Three phase-coherent model conductors, a double barrier, a diffusive wire and a chaotic cavity (the last two without time-reversal symmetry), all have the same mean conductance, $G = 20 \times 2e^2/h$. Their current noise is calculated from ensemble-averaged transmissions, taken as independent of energy. To set the scale, read the red, blue and dashed curves at four temperatures; green is kept for a test.

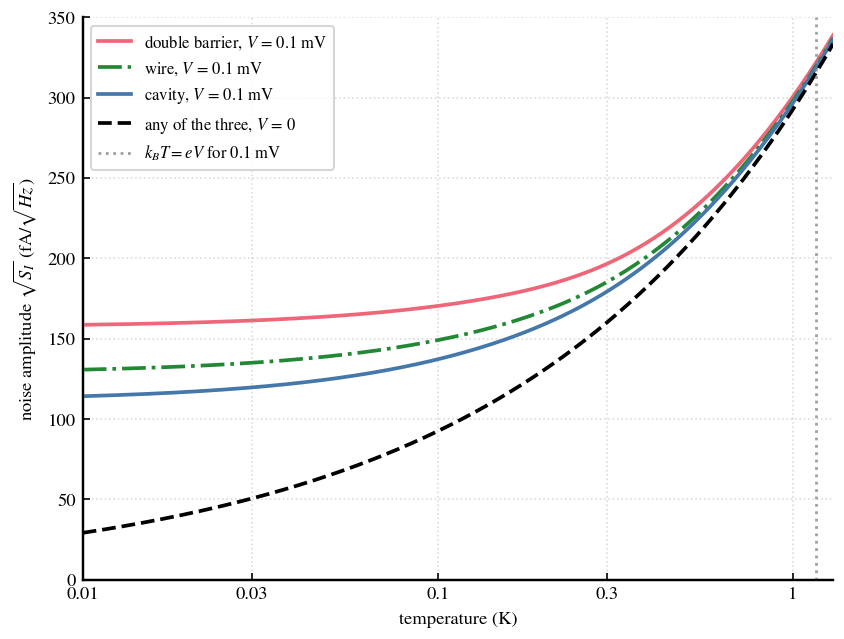

Amplitudes are in fA/√Hz, read to about ±2. The last two columns are the excess power $\Delta S = S_I(V) - S_I(0)$, in $10^3$ fA²/Hz, from the squares of the readings.

| $T$ (K) | barrier | cavity | $V=0$ | $\Delta S$ barrier | $\Delta S$ cavity |
|---|---|---|---|---|---|
| 0.01 | 159 | 114 | 29 | 24.4 | 12.2 |
| 0.1 | 170 | 137 | 92 | 20.4 | 10.3 |
| 0.3 | 197 | 179 | 160 | 13.2 | 6.4 |
| 1 | 300 | 296 | 292 | 4.7 | 2.4 |

**The excess outlives the gap.** From 0.01 to 0.1 K, the height of the blue curve above the dashed one falls by almost half, from 85 to 45 fA/√Hz. The excess power falls by only about 15%. Most of the closing comes from the square root: the same added power lifts a larger amplitude less.

**The ratio does not melt.** The curves merge, yet the barrier's excess stays near twice the cavity's. In this model

$$\Delta S = F\left[2eVG\coth\frac{eV}{2k_BT} - 4k_BTG\right],$$

where the Fano factor $F$ is the zero-temperature noise divided by $2eI$, with $I = GV$. Temperature enters only through the bracket, which all three share, so the ratio is that of the Fano factors, 1/2 to 1/4. At 1 K the reading error is comparable with the cavity's excess, so that row alone cannot test the ratio.

**The crossover lies far below the dotted line.** Excess and equilibrium noise are equal where a coloured curve stands $\sqrt2$ times as high as the dashed one. With the coth close to 1, this happens at

$$k_BT = \frac{F}{2(1+F)}\,eV,$$

or 0.12 K for the cavity and 0.19 K for the barrier. For the wire, $F = 1/3$ gives 0.145 K, about a third of the way from the 0.1 tick to the 0.3 tick. Read green and dashed there and take their ratio.

At 0.1 mV, then, the excess dominates all three conductors below about 0.1 K. By 1 K it is only 3% of the equilibrium power for the cavity and 6% for the barrier, and telling the two apart means resolving about 4 fA/√Hz in 300.